# Logarithmic growth of bond energy on a plasma-activated oxide

## Problem

Two oxide-covered wafers are joined and annealed. The interface is modelled by six premises.

1. It holds $n$ sites per unit area. A site is a pair of facing silanol groups that converts irreversibly: Si–OH + HO–Si → Si–O–Si + H₂O.
2. Sites convert independently, by first-order kinetics, with rate constant $r(E)=\nu\,e^{-E/k_BT}$. The prefactor $\nu$ is the same for all sites. Neither $\nu$ nor the barrier $E$ of a site depends on time or temperature.
3. The barriers are spread uniformly between $E_1$ and $E_2$, a range of width $W=E_2-E_1$.
4. No site is converted at $t=0$, and $T$ is constant afterwards.
5. The bond energy $G$ is the work needed to separate unit area of interface, both new surfaces counted together. Each converted site adds $\varepsilon$ to this work, so $G=G_0+n\varepsilon X$, where $X$ is the converted fraction.
6. Plasma activation lowers every barrier by $\delta$ and changes nothing else.

All parameters in the table are assumed, and the results are those of the model.

| Parameter | Symbol | Assumed value |
|---|---|---|
| Prefactor | $\nu$ | 10¹³ s⁻¹ |
| Barrier range, untreated oxide | $E_1$ to $E_2$ | 1.5 to 2.5 eV |
| Downward shift on activation | $\delta$ | 0.4 eV |
| Site density | $n$ | 3 nm⁻² |
| Work added per converted site | $\varepsilon$ | 4 eV |
| Initial bond energy | $G_0$ | 0.2 J/m² |

**(a)** Derive $X(t)$. Show that it is linear in $\ln t$ within a time window, up to a remainder, and bound that remainder.

**(b)** Find $G$ for the untreated and the activated pair after $t_0$ = 7200 s at $T$ = 525 K.

**(c)** Find the gain in $G$ per decade of time at this temperature.

**(d)** For a target $G_t$ = 1.7 J/m², find for each pair the time needed at 525 K and the temperature needed at $t_0$.

**(e)** Instead of being annealed, the activated pair is stored at 300 K for 86400 s. Find its bond energy.

## Solution

### (a) Time law

The probability $p$ that a site of barrier $E$ has converted obeys $dp/dt=r(1-p)$ with $p(0)=0$, so $p=1-e^{-rt}$. Averaging over the barriers gives

$$X(t)=\frac1W\int_{E_1}^{E_2}\left[1-\exp\left(-\nu t\,e^{-E/k_BT}\right)\right]dE. \tag{1}$$

Substitute $u=\nu t\,e^{-E/k_BT}$, for which $dE=-k_BT\,du/u$. The limits become $u_1=\nu t\,e^{-E_1/k_BT}$ and $u_2=\nu t\,e^{-E_2/k_BT}$, with $u_1>u_2$. Then

$$X=\frac{k_BT}{W}\left[F(u_1)-F(u_2)\right],\qquad F(u)=\int_0^u\frac{1-e^{-y}}{y}\,dy. \tag{2}$$

Integrate $F$ by parts and use Euler's integral $\int_0^\infty e^{-y}\ln y\,dy=-\gamma$, where $\gamma$ = 0.5772 is Euler's constant:

$$F(u)=(1-e^{-u})\ln u+\gamma+\int_u^\infty e^{-y}\ln y\,dy.$$

A second integration by parts turns the last integral into $e^{-u}\ln u+Q(u)$, so

$$F(u)=\ln u+\gamma+Q(u),\qquad Q(u)=\int_u^\infty\frac{e^{-y}}{y}\,dy.$$

Insert this for $F(u_1)$ in (2), with $\ln u_1=\ln\nu t-E_1/k_BT$:

$$X=\frac{k_BT(\ln\nu t+\gamma)-E_1}{W}+R,\qquad R=\frac{k_BT}{W}\left[Q(u_1)-F(u_2)\right]. \tag{3}$$

**Remainder.** In $Q$ the factor $1/y$ is below $1/u$, so $0<Q(u)<e^{-u}/u$. In $F$ the integrand lies between 0 and 1, so $0<F(u)<u$. Hence

$$-\frac{k_BT}{W}\,u_2<R<\frac{k_BT}{W}\,\frac{e^{-u_1}}{u_1}.$$

Define the window by $u_1\ge3$ and $u_2\le1/50$, that is

$$\frac{3}{\nu}\,e^{E_1/k_BT}\le t\le\frac{1}{50\,\nu}\,e^{E_2/k_BT}. \tag{4}$$

It exists if $W\ge k_BT\ln150$. Since $e^{-3}/3<1/50$, the remainder obeys $|R|<k_BT/(50W)$ throughout the window.

**Logarithmic law.** Under premises 1–5 and within (4), dropping $R$ gives

$$\boxed{X=\frac{E^*-E_1}{W},\qquad E^*=k_BT(\ln\nu t+\gamma),\qquad G=G_0+n\varepsilon\,\frac{E^*-E_1}{W}} \tag{5}$$

This is the fraction that would result if all sites below a front $E^*$ had converted and none above it. The front advances by $k_BT\ln10$ per decade of time. Equal barrier intervals hold equal numbers of sites, so $G$ rises linearly in $\ln t$.

### (b) Bond energy after the anneal

Both pairs have $W$ = 1 eV. The activated range runs from 1.10 to 2.10 eV. Further,

- $k_BT$ = 0.04524 eV,
- $n\varepsilon$ = 3.00 × 10¹⁸ m⁻² × 6.41 × 10⁻¹⁹ J = 1.923 J/m².

The windows (4) at 525 K are:

| Pair | Start (s) | End (s) |
|---|---|---|
| Untreated | 75.2 | 2.00 × 10⁹ |
| Activated | 0.0109 | 2.88 × 10⁵ |

Both contain $t_0$. The error of (5) in $G$ is therefore below $n\varepsilon k_BT/(50W)$ = 0.0017 J/m².

The front is the same for both pairs. With $\nu t_0$ = 7.20 × 10¹⁶, a pure number, $\ln\nu t_0+\gamma$ = 39.39 and

$E^*$ = 0.04524 eV × 39.39 = 1.782 eV.

**Untreated pair:**

$X$ = (1.782 eV − 1.5 eV)/(1 eV) = 0.282,

$G$ = 0.2 J/m² + 1.923 J/m² × 0.282 = **0.742 J/m²**.

**Activated pair:**

$X$ = (1.782 eV − 1.10 eV)/(1 eV) = 0.682,

$G$ = 0.2 J/m² + 1.923 J/m² × 0.682 = **1.51 J/m²**.

The difference is $n\varepsilon\delta/W$ = 0.769 J/m². It is independent of $t$ and $T$ as long as both pairs are inside their windows.

### (c) Gain per decade

From (5),

$$\frac{dG}{d\log_{10}t}=\frac{n\varepsilon\,k_BT\ln10}{W}.$$

The gain per decade is 1.923 J/m² × 0.1042 eV/(1 eV) = **0.200 J/m²**.

The slope contains $W$ but not $E_1$, so activation displaces the line of $G$ against $\log t$ without tilting it. The three times below lie inside both windows. The last column comes from numerical integration of (1).

| Time | Untreated, by (5) (J/m²) | Activated, by (5) (J/m²) | Activated, by (1) (J/m²) |
|---|---|---|---|
| $t_0/10$ | 0.5422 | 1.3113 | 1.3112 |
| $t_0$ | 0.7425 | 1.5115 | 1.5115 |
| $10\,t_0$ | 0.9428 | 1.7118 | 1.7114 |

### (d) Reaching the target

The target requires $X_t=(G_t-G_0)/(n\varepsilon)$ = 0.780. The front must reach $E_t^*=E_1+X_tW$. Solving (5) for time or for temperature gives

$$t=\frac1\nu\exp\left(\frac{E_t^*}{k_BT}-\gamma\right),\qquad T=\frac{E_t^*}{k_B(\ln\nu t_0+\gamma)}.$$

| Pair | $E_t^*$ (eV) | Time at 525 K (s) | Temperature at $t_0$ (K) |
|---|---|---|---|
| Untreated | 2.280 | 4.35 × 10⁸ | 672 |
| Activated | 1.880 | 6.29 × 10⁴ | 554 |

**Window check.** At the target,

$$u_1=\exp\left(\frac{X_tW}{k_BT}-\gamma\right),\qquad u_2=\exp\left(-\frac{(1-X_t)W}{k_BT}-\gamma\right).$$

As $T$ rises, $u_1$ falls and $u_2$ grows, so the hottest case decides. At 672 K, $u_1$ = 4.0 × 10⁵ and $u_2$ = 0.013. All four solutions lie inside their windows.

At fixed temperature, activation shortens the time by the factor $e^{\delta/k_BT}$ = **6920**. This factor also holds outside the window, because replacing $E$ by $E-\delta$ in the integrand of (1) is the same as multiplying $t$ by $e^{\delta/k_BT}$.

Multiplying $t$ by this factor shifts the whole curve of $G$ against $\log t$, as the plot for both pairs at $T$ = 525 K shows: the activated pair reaches $G_t$ after 6.29 × 10⁴ s, the untreated pair after 4.35 × 10⁸ s. Within each window (4), the full result (1) follows the straight line (5) and gains 0.200 J/m² per decade. Outside the window the line runs on, while the full result levels off at $G_0$ for short times and at $G_0+n\varepsilon$ = 2.12 J/m² for long times.

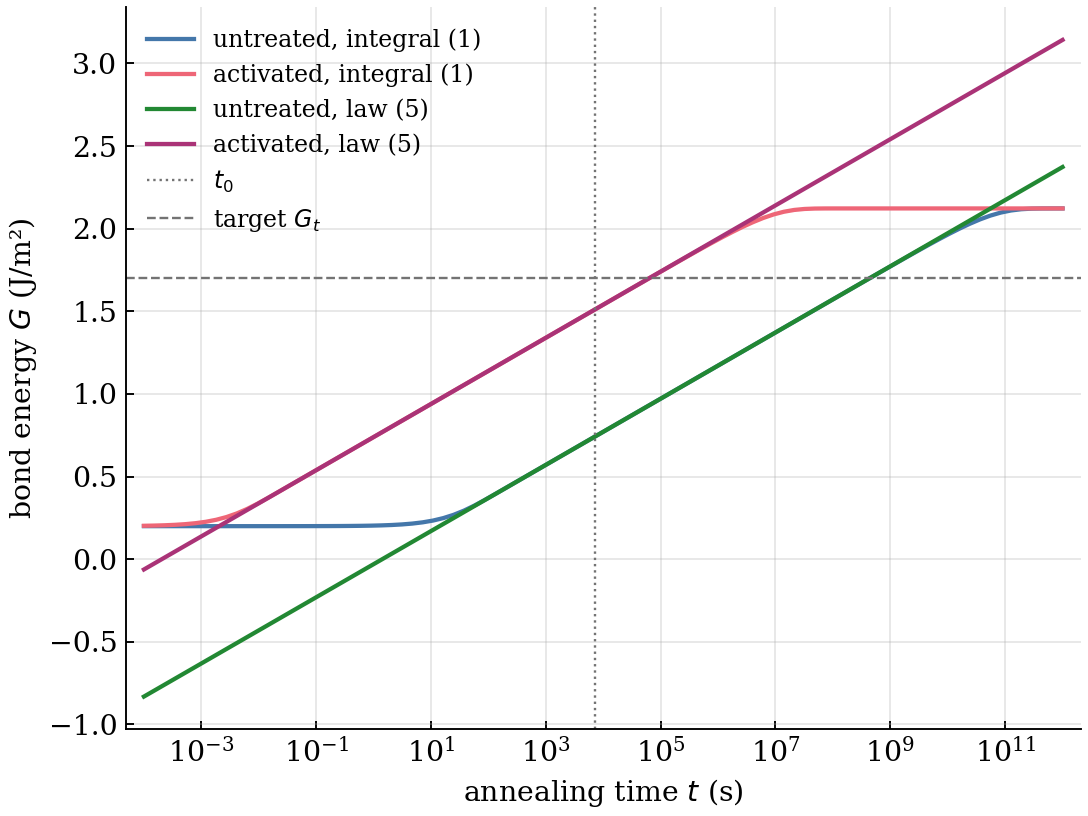

At fixed time $t_0$, activation lowers the required temperature by $\delta/[k_B(\ln\nu t_0+\gamma)]$ = **118 K**.

### (e) Storage without annealing

Now $k_BT$ = 0.02585 eV, and the activated pair has $u_1$ = 0.287 and $u_2$ = 4.6 × 10⁻¹⁸. Since $u_1<3$, the storage time ends before the window (4) begins. Equation (5) would give a negative fraction, −0.017, so (2) must be used.

Expanding the integrand of $F$ and integrating term by term gives

$$F(u)=\sum_{m=1}^{\infty}\frac{(-1)^{m+1}u^m}{m\cdot m!}=u-\frac{u^2}{4}+\frac{u^3}{18}-\dots$$

Hence $F(u_1)-F(u_2)$ = 0.267, and

$X$ = (0.02585 eV/1 eV) × 0.267 = 0.00691,

$G$ = 0.2 J/m² + 1.923 J/m² × 0.00691 = **0.213 J/m²**.

Storage converts less than one site in a hundred of the activated interface, against a fraction 0.682 in the anneal of part (b).